Dear colleague,

The temperature rise at the centre of your planar silicon MOSFET follows from a model with two heat sources and one thermometer. The model gives the peak thermal resistance in closed form for every ratio of channel width to length, and it also tells you what a series of devices of different width measures.

First the premises. The silicon fills the half-space $z>0$ and obeys Fourier's law with a constant, isotropic conductivity $k$. The state is steady. The transistor dissipates a power $P$, spread uniformly over a rectangle in the surface $z=0$, with its centre at the origin. Its side along the current, the $x$ direction, has length $L$; its side along $y$ has width $W$. No heat leaves through the surface $z=0$, so the gate stack and the wiring carry none away. I write $\theta$ for the temperature rise above the silicon far from the device, and $R=\theta(0)/P$ for the rise at the centre per watt. The claim is
\begin{equation}
R=\frac{L\,\mathrm{asinh}(W/L)+W\,\mathrm{asinh}(L/W)}{\pi k L W}.
\label{main}
\end{equation}

The building block is a point source of power $P_0$ on the surface. Its temperature rise at distance $r$ is
\begin{equation}
\theta=\frac{P_0}{2\pi k r}.
\label{point}
\end{equation}
This function satisfies Laplace's equation for $r>0$ and vanishes far away. Its heat flux is radial with magnitude $-k\,d\theta/dr=P_0/(2\pi r^2)$, and the hemisphere of area $2\pi r^2$ passes the full power $P_0$. Along the surface $z=0$ the radial flux has no component normal to the surface, so the adiabatic condition holds as well. The heat equation is linear at constant $k$, and a surface flux $q(x,y)$ therefore gives
\begin{equation}
\theta(0)=\frac{1}{2\pi k}\int\!\!\int\frac{q(x,y)}{\sqrt{x^2+y^2}}\,dx\,dy .
\label{general}
\end{equation}
This is the general statement with which the small model has to agree.

\textbf{The two sources.} Draw the two diagonals of the rectangle. They cut it into four triangles that meet at the centre. Two of them have their bases on the edges $x=\pm L/2$, where the channel meets source and drain; call them pair A. The other two have their bases on the edges $y=\pm W/2$, at the ends of the channel width; call them pair B. A triangle of pair A has base $W$ and height $L/2$, and one of pair B has base $L$ and height $W/2$. All four areas equal $LW/4$, so each pair covers half of the rectangle.

Let pair A dissipate $P_A$ and pair B dissipate $P_B$, each uniformly over its own area. The model thus has two basis functions for the heat flux, and its centre temperature is
\begin{equation}
\theta(0)=R_A P_A+R_B P_B .
\label{two}
\end{equation}
It remains to find the two coefficients.

In polar coordinates about the centre the area element is $r\,dr\,d\varphi$. The factor $r$ cancels the $1/r$ of the point source, so each direction $\varphi$ contributes the distance from the centre to the edge. For the triangle with its base on $x=L/2$ this distance is $(L/2)/\cos\varphi$, and $\varphi$ runs from $-\varphi_0$ to $\varphi_0$ with $\tan\varphi_0=W/L$. An antiderivative of $1/\cos\varphi$ on this interval is $\mathrm{asinh}(\tan\varphi)$, because its derivative is $(1/\cos^2\varphi)/\sqrt{1+\tan^2\varphi}$. Hence
\begin{equation}
\int\!\!\int_{\rm triangle}\frac{dx\,dy}{r}
=\frac{L}{2}\int_{-\varphi_0}^{\varphi_0}\frac{d\varphi}{\cos\varphi}
=L\,\mathrm{asinh}\frac{W}{L}.
\label{triangle}
\end{equation}
Pair A contains two such triangles and carries the flux $2P_A/(LW)$. Multiplication by this flux and by $1/(2\pi k)$ gives $R_A$. Exchange of $L$ and $W$ gives $R_B$:
\begin{equation}
R_A=\frac{2}{\pi k W}\,\mathrm{asinh}\frac{W}{L},\qquad
R_B=\frac{2}{\pi k L}\,\mathrm{asinh}\frac{L}{W}.
\label{coeff}
\end{equation}

A uniform flux over the whole rectangle is a member of the model, because equal areas then receive equal powers, $P_A=P_B=P/2$. Equation (\ref{two}) becomes
\begin{equation}
R=\frac{R_A+R_B}{2}.
\label{mean}
\end{equation}
Insertion of (\ref{coeff}) reproduces (\ref{main}) term by term. The first term of (\ref{main}) is the heat of pair A, the second is the heat of pair B. For a square the two coefficients coincide, and the centre then responds to the sum $P_A+P_B$ alone:
\begin{equation}
R_{\rm square}=\frac{2\,\mathrm{asinh}(1)}{\pi k L}\qquad (W=L).
\label{square}
\end{equation}

\textbf{Comparison with the general statement.} The integral (\ref{general}) can be done for uniform flux $q=P/(LW)$ without any triangles. Start from the Gaussian integral
\begin{equation}
\frac1r=\frac{2}{\sqrt\pi}\int_0^\infty e^{-s^2r^2}\,ds ,
\label{gauss}
\end{equation}
in which $e^{-s^2r^2}$ is a product of a function of $x$ and a function of $y$. Integration over $x$ from $-L/2$ to $L/2$ gives $\sqrt\pi\,\mathrm{erf}(sL/2)/s$, and the integration over $y$ gives the same expression with $W$. Therefore
\begin{equation}
R=\frac{1}{\sqrt\pi\,kLW}\int_0^\infty
\frac{\mathrm{erf}(sL/2)\,\mathrm{erf}(sW/2)}{s^2}\,ds .
\label{erf}
\end{equation}
The same integral in Cartesian coordinates shows the agreement for all $L$ and $W$. By symmetry, one quadrant counted four times gives
\begin{equation}
\int\!\!\int\frac{dx\,dy}{r}=4\int_0^{W/2}\mathrm{asinh}\frac{L}{2y}\,dy
=2L\,\mathrm{asinh}\frac{W}{L}+2W\,\mathrm{asinh}\frac{L}{W},
\label{cart}
\end{equation}
where the last step uses the antiderivative $y\,\mathrm{asinh}(L/2y)+(L/2)\,\mathrm{asinh}(2y/L)$, which vanishes as $y\to0$. Division by $2\pi kLW$ returns (\ref{main}). The model and the general statement agree identically.

\textbf{Numbers for a device.} Take a heated rectangle with $L=$ 2000 nm and $W=$ 20000 nm and a power of 0.02 W. For silicon I use the compiled conductivity of 130 W/(m\,K) (Ioffe Institute, temperature not stated), held constant as the premises require. The results are:

\begin{center}
\begin{tabular}{lr}
quantity & value \\ \hline
$R_A$, pair at source and drain & 734.1 K/W \\
$R_B$, pair at the width ends & 244.4 K/W \\
$R$, mean of the two & 489.29 K/W \\
$R$, numerical integral (\ref{erf}) & 489.29 K/W \\
centre rise $\theta(0)=RP$ & 9.79 K \\
part due to pair A, $R_AP/2$ & 7.34 K \\
part due to pair B, $R_BP/2$ & 2.44 K \\
\end{tabular}
\end{center}

Both pairs dissipate the same power, yet pair A heats the centre more. This holds for every $W>L$. To see it, set $D=L\,\mathrm{asinh}(W/L)-W\,\mathrm{asinh}(L/W)$, which has the sign of $R_A-R_B$ and vanishes at $W=L$. With $u=L/W$, its derivative at fixed $L$ is
\begin{equation}
\frac{\partial D}{\partial W}=\frac{2u}{\sqrt{1+u^2}}-\mathrm{asinh}\,u .
\label{D}
\end{equation}
The right side vanishes at $u=0$, and its own derivative with respect to $u$ is $(1-u^2)/(1+u^2)^{3/2}$, positive for $0<u<1$. So $D$ grows with $W$ from zero, and $R_A>R_B$ follows.

The model also answers a question that (\ref{main}) leaves open: what happens at the centre if the two pairs share the power unequally? With $P_A=fP$ and $P_B=(1-f)P$ the centre rise per watt is $fR_A+(1-f)R_B$. For a share $f=$ 0.6 it is 538 K/W in the device above. For any $f$ between 0 and 1 the value lies between $R_B$ and $R_A$.

\textbf{Why the centre is the peak.} Return to uniform flux $q$. At a surface point $(x,y)$ the rise is an integral of $1/r$ over the rectangle. Its derivative with respect to $x$ comes from the two edges $x'=\pm L/2$:
\begin{equation}
\frac{\partial\theta}{\partial x}=\frac{q}{2\pi k}\int_{-W/2}^{W/2}
\left[\frac{1}{\sqrt{(x+\frac L2)^2+(y-y')^2}}
-\frac{1}{\sqrt{(x-\frac L2)^2+(y-y')^2}}\right]dy' .
\label{slope}
\end{equation}
For $x>0$ the point is farther from the edge at $-L/2$ than from the edge at $+L/2$, so the bracket is negative. On the line $x=L/2$ the integral may diverge, but $\theta$ itself is continuous there and continues to fall. The rise thus decreases as $x$ grows from zero, at any $y$, and by reflection it also decreases towards negative $x$. The same argument applies to $y$. A point below the surface is farther from every element of the source than the surface point directly above it, so it is cooler than that point. The centre is therefore the hottest point of the whole half-space, and $R$ is the peak thermal resistance.

The corner gives you a second reference temperature. The centre is the common corner of four rectangles with sides $L/2$ and $W/2$. At fixed $q$ the integral of $1/r$ over an area scales as a length, so each small rectangle heats its corner half as much as the full rectangle heats its own. Four halves make two:
\begin{equation}
\theta_{\rm corner}=\tfrac12\,\theta(0).
\label{corner}
\end{equation}
In the device above a point thermometer at the corner of the heated area would read a rise of 4.89 K.

\textbf{What a width series measures.} Suppose you compare transistors of the same length $L$, driven at the same power per width $P/W$. The flux $q=P/(LW)$ is then the same in all of them. Write the centre rise as
\begin{equation}
\theta(0)=\frac{q}{\pi k}\left[L\,\mathrm{asinh}\frac WL+W\,\mathrm{asinh}\frac LW\right].
\label{flux}
\end{equation}
The derivative of the first term with respect to $W$ is $L/\sqrt{L^2+W^2}$ inside the bracket. The second term contributes $\mathrm{asinh}(L/W)-L/\sqrt{L^2+W^2}$. The square roots cancel, and
\begin{equation}
\left.\frac{\partial\theta(0)}{\partial\ln W}\right|_{q,L}
=\frac{qW}{\pi k}\,\mathrm{asinh}\frac LW=\frac{R_BP}{2}.
\label{logslope}
\end{equation}
The slope against the logarithm of the width is the temperature that pair B contributes. The geometry explains this. A wider channel gains two thin strips at $y=\pm W/2$, and the heat of these strips reaches the centre from the distance and the directions that belong to the bases of pair B. Subtraction of the slope from the total rise leaves the part due to pair A. The two sources of the model are thus separately measurable, although both are on at all times.

With two devices of widths $W_1$ and $W_2$, integration of (\ref{logslope}) shows that the quotient $[\theta_2(0)-\theta_1(0)]/\ln(W_2/W_1)$ is the average of $R_BP/2$ over the interval in $\ln W$. For $W_1=$ 18000 nm and $W_2=$ 22000 nm, with $L$ and $P/W$ as above, the centre rises are 9.528 K and 10.02 K. The quotient is 2.444 K, to be compared with $R_BP/2=$ 2.444 K for the device of width 20000 nm.

For a wide channel the two contributions take a simple form. Let $t=W/L$ be large and expand
\begin{equation}
\mathrm{asinh}\,t=\ln(2t)+\frac{1}{4t^2}+O(t^{-4}),\qquad
t\,\mathrm{asinh}\frac1t=1-\frac{1}{6t^2}+O(t^{-4}).
\label{expand}
\end{equation}
The sum gives
\begin{equation}
R=\frac{1}{\pi kW}\left[\ln\frac{2W}{L}+1+\frac{L^2}{12W^2}
+O\!\left(\frac{L^4}{W^4}\right)\right].
\label{long}
\end{equation}
To leading order the logarithm belongs to pair A and the 1 belongs to pair B. The logarithm and the 1 by themselves give 489.19 K/W for the device in the table, against 489.29 K/W from (\ref{main}). At fixed power per width, the centre rise of wide devices therefore grows as $\ln W$, with the slope $(P/W)/(\pi k)$. This slope contains no length of the device, so a plot of the rise against $\ln W$ yields $k$ under the stated premises.

The channel width $W$ varies along the logarithmic axis of the figure, which shows the centre rise and its two parts at fixed $L=$ 2000 nm, $P/W=$ 1000 W/m and $k=$ 130 W/(m\,K). The two parts are equal at $W=L$; for wider channels the part due to pair B levels off, while that due to pair A keeps growing. The total then approaches the straight line given by the logarithm and the 1 in (\ref{long}).

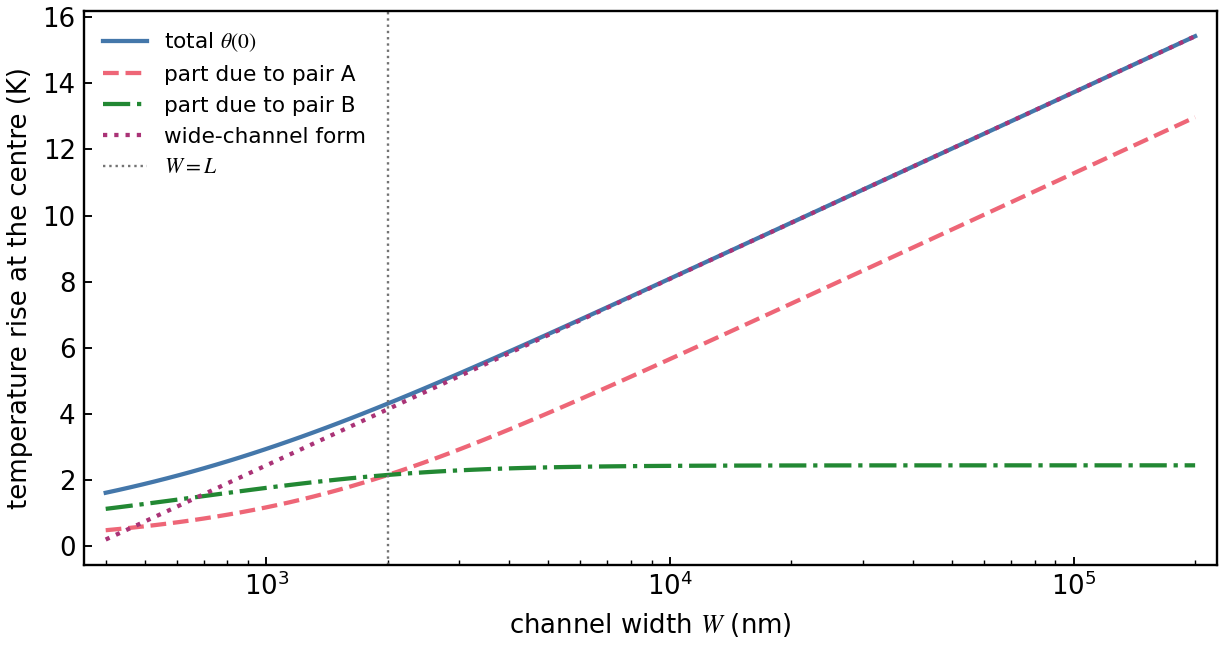

\textbf{What the shape of the layout does.} Keep the area $LW$ and the power fixed, so that $q$ is fixed too, and stretch the rectangle. Equation (\ref{logslope}) and its counterpart with $L$ and $W$ exchanged give
\begin{equation}
d\theta(0)=\frac{R_AP}{2}\,d\ln L+\frac{R_BP}{2}\,d\ln W .
\label{total}
\end{equation}
Fixed area means $d\ln L=-d\ln W$, hence
\begin{equation}
\left.\frac{d\theta(0)}{d\ln W}\right|_{LW,\,P}=-\frac{P}{2}\,(R_A-R_B).
\label{shape}
\end{equation}
For $W>L$ the right side is negative, as shown with (\ref{D}). By the symmetry of (\ref{main}) the same holds for a rectangle stretched along $L$. Among rectangles of equal area and power, the square has the hottest centre. A square with the area of your device would have a peak resistance of 682 K/W, which is 1.39 times that of the actual layout. The difference between the two sources thus sets the gain from a stretched layout, and their mean sets the peak temperature.